# The Dexter–Klick–Russell criterion when the lattice does not start at rest

## Model and premises

A localised centre has two electronic states coupled to one vibrational coordinate $Q$, of mass $M$ and angular frequency $\omega$. The ground state has its minimum at $Q=0$, the excited state at $Q=Q_0$. With $x=Q/Q_0$ the potential curves are

$$U_g=\lambda x^2,\qquad U_e=E_0+\lambda(x-1)^2,\qquad \lambda=\tfrac12M\omega^2Q_0^2=S\hbar\omega. \tag{1}$$

Here $\lambda$ is the relaxation energy and $S$ the Huang–Rhys factor. The absorption and emission energies are defined as the vertical gaps at the two minima: $E_{\rm abs}=E_0+\lambda>0$ and $E_{\rm em}=E_0-\lambda$. Two ratios describe the centre:

$$\Lambda=\frac{\lambda}{E_{\rm abs}},\qquad \varepsilon=\frac{\hbar\omega}{E_{\rm abs}},\qquad\text{so that}\quad S=\frac{\Lambda}{\varepsilon}.$$

Let $W$ be the vibrational energy just after absorption and $B$ the energy of the crossing of the two curves, both measured from the minimum of $U_e$. The premises are:

1. **Equal parabolas.** The nuclei move on the curves (1), whose levels are not shifted by the coupling between the electronic states.
2. **Vertical excitation.** The transition dipole is independent of $Q$ (Condon approximation), and the light is weak, with a flat spectrum across the band. The upper levels are then populated according to their overlaps with the initial vibrational state.
3. **Quenching rule.** A centre with $W>B$ reaches the crossing before losing energy and returns to the ground state without radiating. A centre with $W\le B$ relaxes to the minimum of $U_e$ and emits. Tunnelling and later thermal activation are excluded from the model.
4. **Lattice at rest.** Before absorption the coordinate sits at $x=0$ with zero momentum.

Premise 4 is the one to be dropped; premises 1–3 are kept throughout. The quantity sought is the quenched fraction $P$ of the excited centres. The luminescence yield is $1-P$.

## Where premise 4 enters

The gap between the curves is linear in the coordinate, $U_e-U_g=E_{\rm abs}-2\lambda x$. There is therefore one crossing, with position and energy

$$x_c=\frac{1}{2\Lambda},\qquad U_c=\lambda x_c^2=\frac{E_{\rm abs}}{4\Lambda}.$$

Since $B=U_c-E_0$ and $E_0=E_{\rm abs}-\lambda$,

$$B=\lambda\left(\frac1{2\Lambda}-1\right)^2,\qquad B-\lambda=U_c-E_{\rm abs}=E_{\rm abs}\,\frac{1-4\Lambda}{4\Lambda}. \tag{2}$$

The gap at $x=1$ is

$$E_{\rm em}=E_{\rm abs}(1-2\Lambda). \tag{3}$$

For $\Lambda>1/2$ the crossing lies between the two minima, $0<x_c<1$. The minimum of $U_e$ is then below the ground-state curve, $E_{\rm em}<0$, and no vertical emission exists. From here on $\Lambda<1/2$.

All of this is geometry and does not use premise 4. That premise enters at one step, the value of $W$. A coordinate placed at rest at $x=0$ on the upper curve has

$$W=U_e(0)-E_0=\lambda,$$

the same for every centre. It swings out to $x=2$ and passes the crossing if $x_c<2$. Equivalently, by (2), $W>B$ when $\Lambda>1/4$:

$$P=\begin{cases}0,&\Lambda\le 1/4,\\ 1,&\Lambda>1/4.\end{cases} \tag{4}$$

This is the Dexter–Klick–Russell criterion: luminescence is expected for $\Lambda<1/4$, which by (3) means $E_{\rm em}>E_{\rm abs}/2$. The step is sharp because $W$ has been given a single value.

## The starting energy as a distribution

Quantise the mode. Let $b$ and $b^\dagger$ be the ladder operators of the ground-state oscillator and $N=b^\dagger b$. Then

$$x=\frac{b+b^\dagger}{2\sqrt S},\qquad H_g=\hbar\omega\left(N+\tfrac12\right).$$

The two electronic states have the same kinetic energy operator, so $H_e=H_g+E_{\rm abs}-2\lambda x$. The vibrational energy $W=H_e-E_0$ becomes the operator

$$W=\hbar\omega\left[N+\tfrac12+S-\sqrt S\,(b+b^\dagger)\right]=\hbar\omega\left(d^\dagger d+\tfrac12\right),\qquad d=b-\sqrt S. \tag{5}$$

Premise 4 keeps the term $S\hbar\omega$ and discards the rest. Two things are lost:

- The initial vibrational energy $\hbar\omega(N+\tfrac12)$, which is $\hbar\omega/2$ at $T=0$.
- The spread of the starting point. At $T=0$ its root-mean-square value is $1/(2\sqrt S)$. The slope of $U_e$ at $x=0$ is $-2\lambda$, so this becomes an energy spread $\lambda/\sqrt S=\hbar\omega\sqrt S$.

The second exceeds the first by the factor $2\sqrt S$ and supplies the leading correction at large $S$.

Take $T=0$ first. The initial state $|0_g\rangle$ obeys $b|0_g\rangle=0$, hence $d|0_g\rangle=-\sqrt S\,|0_g\rangle$. Projection on the level $|n_e\rangle$ of the upper oscillator gives

$$\sqrt{n+1}\,\langle (n+1)_e|0_g\rangle=-\sqrt S\,\langle n_e|0_g\rangle .$$

Iterating and normalising gives Poisson weights:

$$p_n=|\langle n_e|0_g\rangle|^2=e^{-S}\frac{S^n}{n!},\qquad W_n=\hbar\omega\left(n+\tfrac12\right).$$

The lowest level above the crossing is $m=\lfloor B/\hbar\omega+\tfrac12\rfloor$, where $\lfloor\cdot\rfloor$ is the integer part. By premise 3, for $m\ge1$,

$$P=\sum_{n\ge m}p_n=\frac{1}{(m-1)!}\int_0^S s^{m-1}e^{-s}\,ds. \tag{6}$$

The two forms agree because both vanish at $S=0$ and both have the derivative $p_{m-1}$ with respect to $S$ at fixed $m$. Equation (6) replaces the step (4).

## First correction: the threshold acquires a width

Expand for $\varepsilon\to0$ with $\Lambda$ near $1/4$, so that $S$ is large. Measure the starting energy in units of its spread:

$$y=\frac{W-\lambda}{\hbar\omega\sqrt S}=\frac{n+\tfrac12-S}{\sqrt S}.$$

The Poisson weights give $\langle e^{\xi n}\rangle=\exp[S(e^\xi-1)]$. With $\xi=ik/\sqrt S$,

$$\ln\langle e^{iky}\rangle=S\left(e^{ik/\sqrt S}-1\right)-ik\sqrt S+\frac{ik}{2\sqrt S}=-\frac{k^2}{2}+\frac{i}{\sqrt S}\left(\frac k2-\frac{k^3}{6}\right)+O(S^{-1}).$$

By Lévy's continuity theorem $y$ tends to a standard normal variable. Write $\phi(t)=e^{-t^2/2}/\sqrt{2\pi}$ for its density and $\Phi(t)=\int_{-\infty}^t\phi(s)\,ds$ for its distribution function.

The condition $W>B$ reads $y>z$, where by (2)

$$z=\frac{B-\lambda}{\hbar\omega\sqrt S}=\frac{1-4\Lambda}{4\Lambda^{3/2}\sqrt\varepsilon}.$$

So $P\to\Phi(-z)$. To keep $z$ of order one, $\Lambda-1/4$ must be of order $\sqrt\varepsilon$. Put $\Lambda=\tfrac14+\tfrac18\sqrt\varepsilon\,t$. Then

$$z=-t\left(1+\tfrac12\sqrt\varepsilon\,t\right)^{-3/2}=-t+\tfrac34\sqrt\varepsilon\,t^2+O(\varepsilon). \tag{7}$$

At fixed $t$ the leading term is

$$\boxed{\,P\simeq\Phi\!\left(\frac{\Lambda-\frac14}{\sigma}\right),\qquad \sigma=\frac18\sqrt{\frac{\hbar\omega}{E_{\rm abs}}}\,} \tag{8}$$

This holds under premises 1–3 at $T=0$, for $\varepsilon\ll1$ and $t$ of order one. Consequences:

- At order $\sqrt\varepsilon$ the midpoint stays at $\Lambda=1/4$, and the step is rounded over a width $\sigma$. The step (4) returns as $\varepsilon\to0$.
- By (3), at fixed $E_{\rm abs}$ the boundary $E_{\rm em}=E_{\rm abs}/2$ has the width $2\sigma E_{\rm abs}=\tfrac14\sqrt{\hbar\omega E_{\rm abs}}$.
- The criterion now depends on the yield demanded. For a yield above $Y$, with $t_Y$ defined by $\Phi(t_Y)=Y$, it is

$$\Lambda<\tfrac14-t_Y\sigma,\qquad\text{or}\qquad E_{\rm em}>\tfrac12E_{\rm abs}+\tfrac14t_Y\sqrt{\hbar\omega E_{\rm abs}}. \tag{9}$$

The variable $z$ has a spectral meaning. Level $n$ is reached with the photon energy $E_0+n\hbar\omega$, so the weights $p_n$ form a band with mean $E_{\rm abs}$ and standard deviation $\hbar\omega\sqrt S$. Then $z$ is the distance from $E_{\rm abs}$ to $U_c$ in units of this band width. The quenched levels are those reached with photon energies above

$$E_{\rm cut}=U_c-\tfrac12\hbar\omega, \tag{10}$$

and $P$ is the share of the band above this cut.

## What the first correction leaves out

Four effects enter $P$ at order $\sqrt\varepsilon$: the zero-point energy, the skewness of the Poisson weights, the discreteness of the levels and the quadratic term in (7). The Edgeworth expansion for an integer variable, here with variance and third cumulant both equal to $S$, gives

$$P=\Phi(-u)+\frac{u^2-1}{6\sqrt S}\,\phi(u)+O(S^{-1}),\qquad u=\frac{m-\frac12-S}{\sqrt S}.$$

Define $\theta=m-B/\hbar\omega$, which lies between $-1/2$ and $1/2$. Then $u=z+(\theta-\tfrac12)/\sqrt S$. With (7) and $1/\sqrt S=2\sqrt\varepsilon+O(\varepsilon)$,

$$u=-t+\sqrt\varepsilon\left(\tfrac34t^2+2\theta-1\right)+O(\varepsilon).$$

Expanding $\Phi(-u)$ and adding the skewness term $\tfrac13\sqrt\varepsilon\,(t^2-1)\phi(t)$ gives

$$P=\Phi(t)+\sqrt\varepsilon\,\phi(t)\left(\tfrac23-\tfrac5{12}t^2-2\theta\right)+O(\varepsilon). \tag{11}$$

The term in $\theta$ makes a staircase: $P$ jumps each time the crossing passes a level. From (2), $dB/d\Lambda=-3E_{\rm abs}$ at $\Lambda=1/4$, so the jumps there are $\varepsilon/3$ apart in $\Lambda$.

Averaging over the staircase sets $\theta$ to zero. The averaged curve passes $P=1/2$ at $t=-\tfrac23\sqrt\varepsilon$, that is at

$$\Lambda_{1/2}=\frac14-\frac{\varepsilon}{12}. \tag{12}$$

The shift of the threshold is of order $\varepsilon$, one power of $\sqrt\varepsilon$ beyond its width.

## Thermal motion

Premise 4 also discards thermal motion. In thermal equilibrium the mean occupation of the mode is $\bar n=1/(e^{\hbar\omega/k_BT}-1)$. The state is diagonal in $N$, while $b+b^\dagger$ changes $N$ by one, so the cross terms in the variance of (5) vanish:

$$\langle W\rangle=\lambda+\hbar\omega\left(\bar n+\tfrac12\right),\qquad \operatorname{Var}W=(\hbar\omega)^2\left[S(2\bar n+1)+\bar n(\bar n+1)\right].$$

By (5), $y=-(b+b^\dagger)+(N+\tfrac12)/\sqrt S$. For $S\to\infty$ at fixed $\bar n$ the first term survives. It is proportional to the coordinate of a thermal oscillator, which is Gaussian, and its variance is $2\bar n+1=\coth(\hbar\omega/2k_BT)$. Equation (8) therefore holds with $\sigma$ replaced by

$$\sigma_T=\sigma\sqrt{\coth\frac{\hbar\omega}{2k_BT}}. \tag{13}$$

## Size for a model F centre in LiF

The F centre is an electron bound at a fluorine vacancy. Model it by (1), with an assumed absorption energy $E_{\rm abs}=$ 5 eV and a mode assumed to vibrate at the longitudinal optical frequency of LiF, 657.121 cm⁻¹ (compiled value, arXiv:2311.05107). The coupling $\Lambda$ is given a series of assumed values around the threshold. The results are those of this model.

The quantum is $\hbar\omega=$ 81.5 meV, so $\varepsilon=$ 0.0163. At $\Lambda=1/4$ the Huang–Rhys factor is $S=$ 15.3 and $\lambda=$ 1.25 eV. The starting energy, sharp under premise 4, has a spread of 0.319 eV.

The first correction (8) is a width $\sigma=$ 0.0160, or 6.4 % of the threshold value $1/4$. The boundary in emission energy, 2.50 eV, acquires a width of 0.160 eV.

The table compares the quenched fractions at $T=0$.

| Assumed $\Lambda$ | $S$ | $m$ | Step (4) | First correction (8) | Next order (11) | Full sum (6) |
|---|---|---|---|---|---|---|
| 0.22 | 13.5 | 22 | 0 | 0.030 | 0.021 | 0.020 |
| 0.23 | 14.1 | 19 | 0 | 0.105 | 0.126 | 0.124 |
| 0.24 | 14.7 | 17 | 0 | 0.265 | 0.310 | 0.310 |
| 0.25 | 15.3 | 15 | 0 | 0.500 | 0.569 | 0.569 |
| 0.26 | 16.0 | 14 | 1 | 0.735 | 0.722 | 0.722 |
| 0.27 | 16.6 | 12 | 1 | 0.895 | 0.896 | 0.899 |
| 0.28 | 17.2 | 11 | 1 | 0.970 | 0.956 | 0.955 |

Over these rows (8) differs from the full sum by at most 0.069. That is less than one jump of the staircase at $\Lambda=1/4$, where $p_m=$ 0.102. With (11) the largest difference falls to 0.0025. Near $\Lambda=1/4$ the jumps are 0.0054 apart in $\Lambda$. The midpoint (12) lies 0.0014 below $1/4$, a shift 12 times smaller than the width.

The quenched fraction $P$ is plotted against $\Lambda$ at $T=0$, with $E_{\rm abs}=$ 5 eV and $\hbar\omega=$ 81.5 meV held fixed; the vertical line marks $\Lambda=1/4$, where the step (4) jumps from 0 to 1. The full sum (6) rises instead as a staircase, with one jump each time the crossing passes a level. The first correction (8) smooths over the jumps and reproduces the width of the rise.

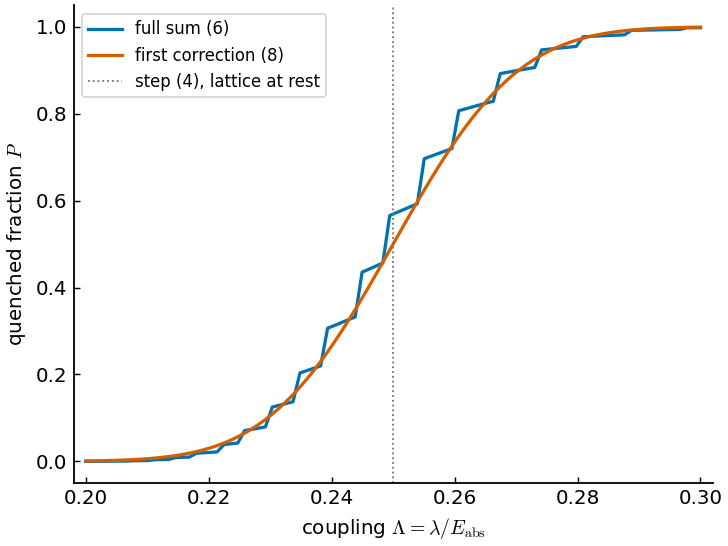

At $T=$ 300 K the occupation is $\bar n=$ 0.0447, and (13) gives $\sigma_T=$ 0.0167. Zero-point motion supplies 92 % of $\sigma_T^2$. The width depends on the assumed mode through a square root: half the frequency would give $\sigma=$ 0.0113 at $T=0$.

At $\Lambda=$ 0.23, where the step predicts full luminescence, the sum (6) quenches 12 % of the centres. At $\Lambda=$ 0.27, where the step predicts none, 10 % emit. By (10) these are the centres excited below $E_{\rm cut}=$ 4.59 eV, on the low-energy side of the band.

For a yield above $Y=$ 0.9 at $T=0$, one has $t_Y=$ 1.28. The corrected criterion (9) then requires $\Lambda<$ 0.230, or $E_{\rm em}>$ 2.70 eV, in place of $\Lambda<1/4$ and $E_{\rm em}>$ 2.50 eV.